Gibbs–Thomson linearisation and the lifetime of a top-layer island

The linear law and its premises

A circular one-layer island of radius r lies on a terrace after the beam has been shut. No atoms arrive from the vapour and none desorb. The island has area A = πr² and contains A/s atoms, where s is the area per atom. Its step has an isotropic free energy g per unit length, so that the step stiffness equals the line tension g. The terrace ends at a straight step, next to which the equilibrium adatom density is n_eq per unit area. T is the temperature and k is the Boltzmann constant.

An atom that leaves the island edge for the terrace on which the island rests must cross an additional barrier. The barrier enters through a length l: the net outward current per unit length of island edge is

j = (D/l) [n(r) − n_t].

Here D is the adatom diffusion coefficient, n(r) is the adatom density in equilibrium with the curved edge, and n_t is the density on the terrace just outside the barrier. The length l is taken as independent of r. The barrier is taken as strong enough for its crossing to control the whole transport. The terrace then stays in equilibrium with the straight step, and n_t = n_eq.

Multiplying the current by the perimeter and by the area per atom gives the rate of area loss:

dA/dt = −2πr s (D/l) [n(r) − n_eq].   (1)

The density n(r) follows from the free energy of the edge. The perimeter costs F_edge = 2πrg, and dA = 2πr dr, so dF_edge/dA = g/r. An atom in the island therefore has a chemical potential higher by gs/r than an atom at a straight step. For a dilute adatom gas the chemical potential is kT ln n plus a term independent of n. Equality of the chemical potentials gives the Gibbs–Thomson relation

n(r) = n_eq exp(ρ/r),   ρ = gs/(kT).   (2)

The length ρ is the capillary length of the step.

The assumption examined here is that ρ/r is small, so that exp(ρ/r) − 1 may be replaced by ρ/r. Equation (1) then becomes

dA/dt = −K,   K = 2πD n_eq g s²/(l kT).

The radius has cancelled: the perimeter is proportional to r and the excess density to 1/r. The area falls linearly in time, and an island of initial area A₀ = πr₀² disappears after

τ₀ = A₀/K = A₀ l kT/(2πD n_eq g s²).   (3)

Where the assumption enters

The linearisation enters between equations (2) and (3), and the constant slope depends on it. With the exponential kept, equations (1) and (2) give

dA/dt = −K (eˣ − 1)/x,   x = ρ/r.   (4)

The factor (eˣ − 1)/x has the series 1 + x/2 + x²/6 + …, whose terms are all positive. It exceeds 1 for every x > 0 and grows as the island shrinks. The area therefore falls faster than the linear law states, and its fall accelerates.

A small value of ρ/r₀ at the start does not keep ρ/r small until the end, because r goes to zero. The expansion has to be justified for the complete lifetime, including the final stage in which x is large. This can be done by integrating the time spent at each radius, since the large rate at small r makes that time short.

The first correction

Inserting dA = 2πr dr into equation (1) and separating the variables gives the lifetime

τ = [l/(D n_eq s)] ∫₀^r₀ dr/[exp(ρ/r) − 1].   (5)

Let X = ρ/r₀ and u = r/r₀. Equation (3) can be written as τ₀ = l r₀²/(2ρD n_eq s). Dividing equation (5) by this expression gives

τ/τ₀ = Φ(X),   Φ(X) = 2X ∫₀¹ du/[exp(X/u) − 1].   (6)

The ratio depends on the single parameter X. The quantities D, n_eq and l set the time scale but cancel from the relative correction.

The substitution x = X/u turns equation (6) into

Φ(X) = 2X² ∫_X^∞ dx/[x²(eˣ − 1)].   (7)

For small x the factor in the integrand has the expansion

1/(eˣ − 1) = 1/x − 1/2 + x/12 + ….

The first two terms contribute

2X² ∫_X^∞ (1/x³ − 1/(2x²)) dx = 1 − X.

The first term reproduces the linear law, and the second supplies the correction:

τ ≈ τ₀ (1 − ρ/r₀).   (8)

In absolute terms the lifetime is shortened by

τ₀ − τ ≈ τ₀ρ/r₀ = l r₀/(2D n_eq s).

The line tension has cancelled from this difference. The linear lifetime grows as r₀², while the correction grows as r₀.

The coefficient in equation (8) can also be read from the rates. At radius r the rate exceeds K by the fraction ρ/(2r) to first order. At the start this fraction is X/2. During linear decay the fraction of the lifetime spent between u and u + du is 2u du. The average of X/(2u) with this weight is

∫₀¹ 2u [X/(2u)] du = X.

The lifetime correction is thus twice the correction to the initial rate, because the average includes the smaller radii.

Proof that the final stage does not change the first correction

The remainder left out of equation (8) is controlled by the function

q(x) = 1/(eˣ − 1) − 1/x + 1/2.

With y = x/2 it becomes

q = ½(coth y − 1/y).

Two power series bound q near the origin. In y cosh y − sinh y, the coefficient of y^(2m+1) is 2m/(2m+1)!. This is zero for m = 0 and positive for m ≥ 1, so q > 0 for every x > 0.

In y² sinh y − 3y cosh y + 3 sinh y, the coefficient of y^(2m+1) is

[2m(2m+1) − 6m]/(2m+1)! = 4m(m − 1)/(2m+1)!.

This is zero for m = 0 and m = 1 and positive for m ≥ 2. Dividing the positive sum by 3y sinh y gives coth y − 1/y < y/3, hence q < x/12.

A second upper bound serves at large x. Since eˣ − 1 > x, the difference 1/(eˣ − 1) − 1/x is negative, and q < 1/2.

The two upper bounds are equal at x = 6. For 0 < X < 6, the first is used below this point and the second above it:

∫_X^∞ q(x)/x² dx < ∫_X^6 dx/(12x) + ∫_6^∞ dx/(2x²) = [ln(6/X) + 1]/12.

Multiplication by 2X² gives

1 − X < Φ(X) < 1 − X + (X²/6)[ln(6/X) + 1].   (9)

The width of this interval divided by X tends to zero as X → 0. Therefore −X is the first correction to the complete lifetime, although the small-x expansion fails during the last part of the decay.

The reason is visible in the time spent there. Linear decay from r = ρ to zero takes the fraction (ρ/r₀)² = X² of τ₀. The decay with the full exponential is faster and takes less time over the same interval. The stage in which x exceeds 1 is thus of second order in X.

The change in the decay curve

Integrating from r to r₀ instead of from zero gives the time at which a chosen radius is reached. With the first two terms of the expansion and u = r/r₀ held fixed,

t/τ₀ ≈ 1 − u² − X(1 − u).   (10)

Since u² = A/A₀, setting X = 0 recovers the straight line of area against time. The term in X shifts each later point to an earlier time.

Half of the initial area remains at u = 1/√2. Equation (10) gives the time

t_half ≈ τ₀ [1/2 − X(1 − 1/√2)].

Division by the corrected lifetime and expansion to first order yields

t_half/τ ≈ 1/2 + (√2 − 1)X/2.   (11)

More than half of the actual lifetime is needed to lose the first half of the area. The remaining half disappears in the shorter remaining time.

A tangent to the decay curve at t = 0 reaches zero area at

τ_tan = τ₀ X/(e^X − 1) ≈ τ₀(1 − X/2).

This construction includes the increased rate at the initial radius but not its subsequent growth. It recovers half of the first correction to the lifetime.

Magnitude for a model Pt island on Pt(111)

Consider a model Pt island on Pt(111) at 700 K, with initial radius 20 nm. The area per atom is assumed to be 0.066 nm², and the line tension is assumed to be 1.2 eV/nm. These values determine the relative correction:

ρ = gs/(kT) = 1.31 nm,

X = ρ/r₀ = 0.0656.

The first correction shortens the lifetime by 6.56%. Numerical integration of equation (6) gives Φ = 0.9380, a reduction of 6.20%. The bounds in equation (9) are 0.9344 and 0.9383.

For the time scale, assume D = 10⁹ nm²/s, n_eq = 10⁻⁵ nm⁻² and l = 1000 nm. The linear law then gives τ₀ = 231 s. Equation (8) gives 216 s, and the full integral gives 216 s. The tangent to the initial decay reaches zero at 223 s.

The full integral places the half-area point at 51.3% of the actual lifetime. The first-order result, equation (11), gives 51.4%.

The dependence on size follows by repeating the calculation with the same temperature, area per atom and line tension:

r₀ (nm) | ρ/r₀ | 1 − ρ/r₀ | Φ from equation (6)
5 | 0.263 | 0.737 | 0.780
10 | 0.131 | 0.869 | 0.881
20 | 0.0656 | 0.934 | 0.938
50 | 0.0263 | 0.974 | 0.974

Under these model parameters, equation (8) keeps the reduction below a chosen fraction f when r₀ > ρ/f. For f = 1/20 the required radius is 26.3 nm. These results belong to the assumed model; they are not measured lifetimes or step energies of platinum.

The lifetime ratio τ/τ₀ is plotted against the initial radius r₀, with the temperature fixed at 700 K, the area per atom at 0.066 nm² and the line tension at 1.2 eV/nm. The full integral lies between the first-order result and the linear law. As the island becomes larger, the first-order curve merges with the full one, and both rise towards the linear law.

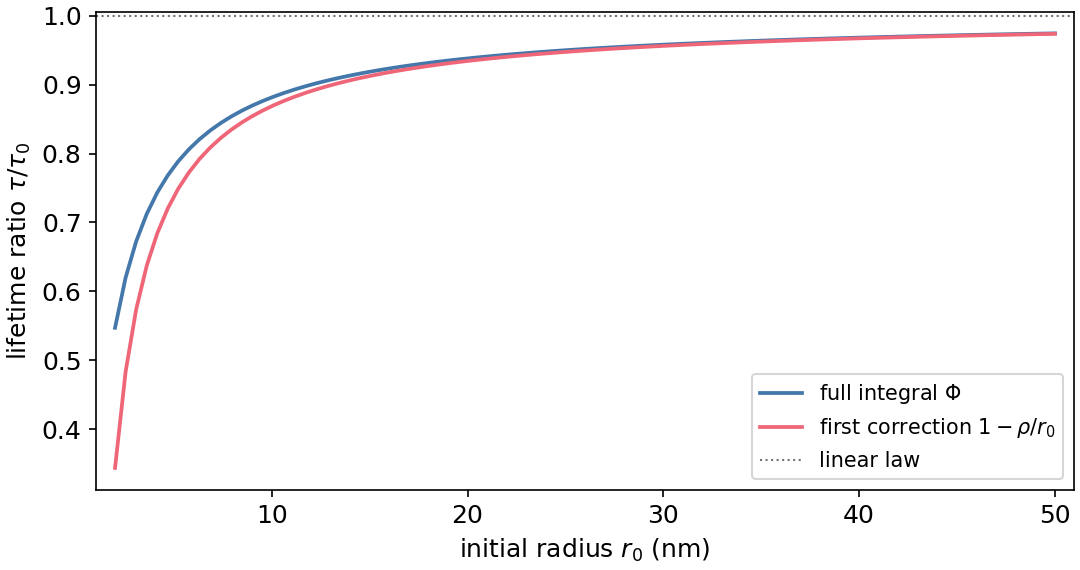

Consequences for parameters obtained from a lifetime

Suppose that g, s and T are known and that a measured lifetime τ is inserted into the linear formula. The inferred value of D n_eq/l is

(D n_eq/l)_lin = A₀ kT/(2πg s² τ).

Since τ = Φτ₀, this value is the actual D n_eq/l divided by Φ. To first order it is too large by the factor 1 + X. In the model island with r₀ = 20 nm, the full factor is 1.066.

The temperature dependence is changed as well. Define the activation energy of the lifetime by

E_τ = d ln τ/d(1/kT),

with r₀, g and s independent of temperature. Let E₀ denote the same derivative of ln τ₀. Because X = (gs/r₀)/(kT), the chain rule gives

E_τ − E₀ = (gs/r₀) Φ′(X)/Φ(X).

Differentiating equation (7) gives

Φ′(X) = 2Φ(X)/X − 2/(e^X − 1).

With equation (9), this derivative tends to −1 as X → 0. The first correction to the activation energy is therefore

E_τ − E₀ ≈ −gs/r₀.   (12)

For the model island, equation (12) gives −3.96 meV, and the full expression gives −3.79 meV.

The different size dependences of the two terms in equation (8) also allow ρ to be obtained without separate values of D, n_eq and l. Division by r₀ gives

τ/r₀ ≈ [l/(2D n_eq s)] (r₀/ρ − 1).   (13)

At fixed temperature, τ/r₀ plotted against r₀ is a straight line within this first-order description. Its extrapolation crosses zero at r₀ = ρ. The linear law would make the corresponding line pass through the origin.

For two islands with radii r₁ and r₂ and lifetimes τ₁ and τ₂, let w₁ = τ₁/r₁ and w₂ = τ₂/r₂. Equation (13) gives w₁/w₂ = (r₁ − ρ)/(r₂ − ρ), and hence

ρ ≈ (w₁r₂ − w₂r₁)/(w₁ − w₂).   (14)

The line tension follows as g = kTρ/s.

As a test of this inversion, let r₁ = 50 nm and r₂ = 20 nm, and take both lifetimes from the full integral with the model parameters above. Equation (14) returns 1.21 nm, whereas the capillary length used to generate the lifetimes is 1.31 nm. The inferred value is lower by 7.5%. This difference comes from the terms beyond equation (8), since the two lifetimes contain no measurement error and satisfy all the other premises.